# Bloch–Grüneisen resistivity: the assumption of phonons in equilibrium

The Bloch–Grüneisen law gives the phonon part of a metal's resistivity at temperature $T$ as

$$\rho_{\rm BG}=C\left(\frac{T}{\Theta}\right)^5 J_5(\Theta/T),\qquad J_p(z)=\int_0^z x^p\,h(x)\,dx,\qquad h(x)=\frac{1}{(e^x-1)(1-e^{-x})}.\tag{1}$$

Here $\Theta$ is the cutoff temperature of the phonons and $C$ is a constant derived below. For small $z$, $h\to1/x^2$ gives $J_p\to z^{p-1}/(p-1)$. For large $z$, integrating $h=\sum_{j\ge1}je^{-jx}$ term by term gives $J_p\to p!\,\zeta(p)$. Hence $\rho_{\rm BG}\to CT/(4\Theta)$ when hot and $\rho_{\rm BG}\to120\,\zeta(5)\,C(T/\Theta)^5$ when cold, with $120\,\zeta(5)$ = 124.4.

Equation (1) assumes that the phonons stay in equilibrium while the current flows. The collisions that brake the electrons hand momentum to the phonons, however, and phonons that keep this momentum drift along and brake the electrons less. This is **phonon drag**. We derive the resistivity with a finite phonon relaxation time, recover (1) as a limit, and evaluate the correction for a model of aluminium at 20 K.

## Premises we keep

- **Electrons.** They form a degenerate gas of density $n_e$, charge $-e$ and energy $\varepsilon_k=\hbar^2k^2/2m$, with Fermi energy $E_F$. In an electric field their distribution is a displaced Fermi function, $f_{\mathbf k}=f^0(\varepsilon_k-\hbar\mathbf k\cdot\mathbf v)$. We work to first order in the drift velocity $\mathbf v$.
- **Phonons.** The electrons couple to one longitudinal branch, $\omega=sq$, with sound speed $s$ and cutoff $q_D=(6\pi^2n_a)^{1/3}$, where $n_a$ is the density of atoms. We define $k_B\Theta=\hbar sq_D$.
- **Coupling.** Collisions conserve wave vector (no Umklapp). A constant deformation potential $D$ gives $|g_q|^2=D^2\hbar q/(2Mn_as\Omega)$, for atomic mass $M$ and sample volume $\Omega$.
- **Momentum sink.** All other phonon processes return each mode to the Bose distribution $N^0(\omega)$ of the lattice at rest, at a rate $1/\tau$ independent of $q$ and $T$.
- **Sharp states.** We use the golden rule and kinetic equations, which presuppose well-defined electron and phonon states. For the phonons that carry the resistivity this means $\omega\tau\gg1$.

## What the electrons do to a phonon mode

Let $N_{\mathbf q}$ be the occupation of a mode, and write $f=f_{\mathbf k}$ and $f'=f_{\mathbf k+\mathbf q}$. Emission minus absorption, summed over wave vector and spin $\sigma$, gives

$$\dot N_{\mathbf q}\big|_e=\frac{2\pi}{\hbar}|g_q|^2\sum_{\mathbf k\sigma}\left[f'(1-f)(N_{\mathbf q}+1)-f(1-f')N_{\mathbf q}\right]\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega).$$

The arguments of the two Fermi functions differ by $\hbar(\omega-\mathbf q\cdot\mathbf v)$, so that $f'(1-f)=(f-f')\,N^0(\omega-\mathbf q\cdot\mathbf v)$. The equation therefore becomes

$$\dot N_{\mathbf q}\big|_e=\gamma_q\left[N^0(\omega-\mathbf q\cdot\mathbf v)-N_{\mathbf q}\right],\qquad \gamma_q=\frac{2\pi}{\hbar}|g_q|^2\sum_{\mathbf k\sigma}(f-f')\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega).\tag{2}$$

The electrons thus pull each mode towards a Bose distribution that drifts with them.

The bracket in (2) is already of first order in $\mathbf v$, so we evaluate $\gamma_q$ at $\mathbf v=0$. The sum becomes $(\Omega/2\pi^2)\int k^2dk\int d\cos\theta$, and the angular integral of the delta function gives $m/(\hbar^2kq)$. With $k\,dk=m\,d\varepsilon/\hbar^2$, what remains is $\int[f^0(\varepsilon)-f^0(\varepsilon+\hbar\omega)]\,d\varepsilon=\hbar\omega$. This value requires the lowest states allowed by the delta function to be filled:

$$E_F-\frac{\hbar^2}{2m}\left(\frac{q_D}{2}+\frac{ms}{\hbar}\right)^2\gg k_BT.\tag{3}$$

Collecting the factors, we find a damping rate proportional to frequency,

$$\gamma_q=\kappa\,\omega,\qquad \kappa=\frac{D^2m^2}{2\pi\hbar^3Mn_as}.\tag{4}$$

## Where the assumption enters

Set $x=\hbar\omega/k_BT$. Since $dN^0/dx=-h(x)$, the drifting distribution exceeds the resting one by $\Delta_{\mathbf q}=(\hbar\,\mathbf q\cdot\mathbf v/k_BT)\,h(x)$. With $N_{\mathbf q}=N^0(\omega)+\delta N_{\mathbf q}$, the steady state between electrons and sink is

$$\gamma_q(\Delta_{\mathbf q}-\delta N_{\mathbf q})=\frac{\delta N_{\mathbf q}}{\tau},\qquad\text{so}\qquad \delta N_{\mathbf q}=\frac{\gamma_q\tau}{1+\gamma_q\tau}\,\Delta_{\mathbf q}.\tag{5}$$

**The equilibrium assumption replaces (5) by $\delta N_{\mathbf q}=0$.** It is the limit $\gamma_q\tau\to0$, in which a phonon gives its momentum to the sink before the electrons can take it back.

We keep (5) instead. The momentum that the field $\mathbf E$ supplies to the electrons per unit time and volume equals what they pass to the phonons:

$$-en_e\mathbf E=\frac1\Omega\sum_{\mathbf q}\hbar\mathbf q\,\gamma_q(\Delta_{\mathbf q}-\delta N_{\mathbf q})=\frac1\Omega\sum_{\mathbf q}\hbar\mathbf q\,\frac{\gamma_q\Delta_{\mathbf q}}{1+\gamma_q\tau}.$$

The directional average of $\mathbf q(\mathbf q\cdot\mathbf v)$ is $q^2\mathbf v/3$, and $\Omega^{-1}\sum_{\mathbf q}$ becomes $\int q^2dq/2\pi^2$. Substituting $q=q_D(T/\Theta)x$ and $\mathbf E=\rho\,\mathbf j$ with $\mathbf j=-en_e\mathbf v$ gives

$$\rho=C\left(\frac T\Theta\right)^5\int_0^{\Theta/T}\frac{x^5h(x)}{1+bx}\,dx,\qquad C=\frac{\hbar\kappa q_D^5}{6\pi^2n_e^2e^2},\qquad b=\frac{\kappa\tau k_BT}{\hbar}.\tag{6}$$

At $b=0$ this is (1). For $b>0$ the integrand is smaller at every $x>0$, so drag lowers the resistivity.

## The first correction

Insert the identity $1/(1+bx)=1-bx+b^2x^2/(1+bx)$ into (6). With all $J_p$ taken at $\Theta/T$,

$$\frac{\rho}{\rho_{\rm BG}}=1-b\,\frac{J_6}{J_5}+r,\qquad 0<r<b^2\frac{J_7}{J_5}.\tag{7}$$

The bound follows from $0<1/(1+bx)<1$. The first-order reduction can also be written $bJ_6/J_5=\kappa\bar\omega\tau$, where $\bar\omega=(k_BT/\hbar)J_6/J_5$ is the mean phonon frequency under the weight $x^5h(x)$.

- **Cold, $T\ll\Theta$.** The ratio $J_6/J_5$ tends to $6\zeta(6)/\zeta(5)$ = 5.89. Since $b\propto T$, drag adds a negative $T^6$ term to the $T^5$ law.
- **Hot, $T\gg\Theta$.** The ratio tends to $4\Theta/(5T)$, and the first-order reduction becomes $\tfrac45\kappa\tau k_B\Theta/\hbar$. The resistivity stays linear in $T$, with a smaller slope.

For strong drag, $b\to\infty$, the integral in (6) approaches $J_4/b$. The coupling $\kappa$ then cancels between $C$ and $b$, and the cold resistivity is proportional to $T^4/\tau$. It vanishes as $\tau\to\infty$, because electrons and phonons together then conserve their momentum.

## Size for a model of aluminium at 20 K

We assume $n_a$ = 6 × 10²⁸ m⁻³, 3 conduction electrons per atom, the free-electron mass and $D=2E_F/3$. The atomic mass is 26.98 amu.

For the sound speed we take $Mn_as^2=(3C_{11}+2C_{12}+4C_{44})/5$, the Voigt average of the longitudinal modulus. The compiled room-temperature values for Al listed by Blaschke are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa, and the model uses them unchanged at 20 K.

These inputs give $s$ = 6420 m/s, $\Theta$ = 749 K for the longitudinal branch, $E_F$ = 11.6 eV and $\kappa$ = 0.0101. The left side of (3) is 5400 times $k_BT$, so that condition holds. With $\Theta/T$ = 37.4 the cold limit applies, and $\rho_{\rm BG}$ = 3.02 × 10⁻¹⁴ Ω m.

For an assumed $\tau$ = 1 ps we have $\bar\omega\tau$ = 15 and $b$ = 0.0263. **The first correction lowers the model's resistivity by 15.5 %.** Equation (7) bounds the remainder by 2.83 % of $\rho_{\rm BG}$, and the full integral (6) gives a reduction of 13.2 %.

The table repeats the calculation for further assumed values of $\tau$, with $s\tau$ the phonon mean free path set by the sink.

| $\tau$ (ps) | $s\tau$ (nm) | $b$ | First-order reduction (%) | Reduction from (6) (%) |
|---|---|---|---|---|
| 0.5 | 3.21 | 0.0132 | 7.75 | 7.11 |
| 1 | 6.42 | 0.0263 | 15.5 | 13.2 |
| 3 | 19.3 | 0.0790 | 46.5 | 30.6 |
| 10 | 64.2 | 0.263 | 155 | 58.2 |
| 100 | 642 | 2.63 | 1550 | 92.8 |

In the last two rows the first-order term would make the resistivity negative, so (6) must be used in full.

The reduction from (6) levels off below the line $\rho=0$ as $\tau$ grows, while the first-order term $\kappa\bar\omega\tau$ crosses that line at $\tau$ = 6.5 ps. Both are plotted against $\tau$ for the model at 20 K with $\kappa$ = 0.0101, and they merge at short $\tau$. To the left of $\bar\omega\tau=1$, at 0.065 ps, the phonon states are no longer sharp and the derivation does not apply.

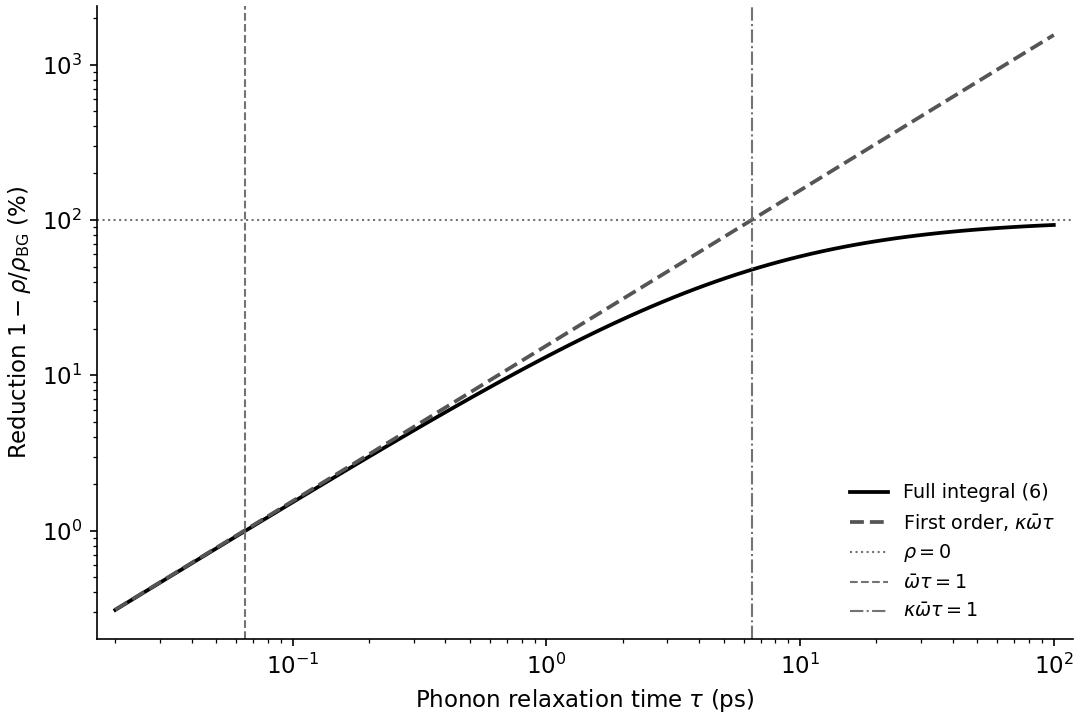

The result also depends on the choice of sound speed, through $\kappa\propto1/s$. Fixing $s$ by setting $\Theta$ equal to the compiled Debye temperature of Al, 428 K (listed by Wikipedia), multiplies $\kappa$ by 1.75. The reduction from (6) at $\tau$ = 1 ps then becomes 20.7 %.

Sharp phonon states and a small correction together require $1\ll\bar\omega\tau\ll1/\kappa$. For the model with the longitudinal sound speed at 20 K, the derivation therefore yields (1) when $\tau$ is long compared with 0.065 ps and short compared with 6.5 ps.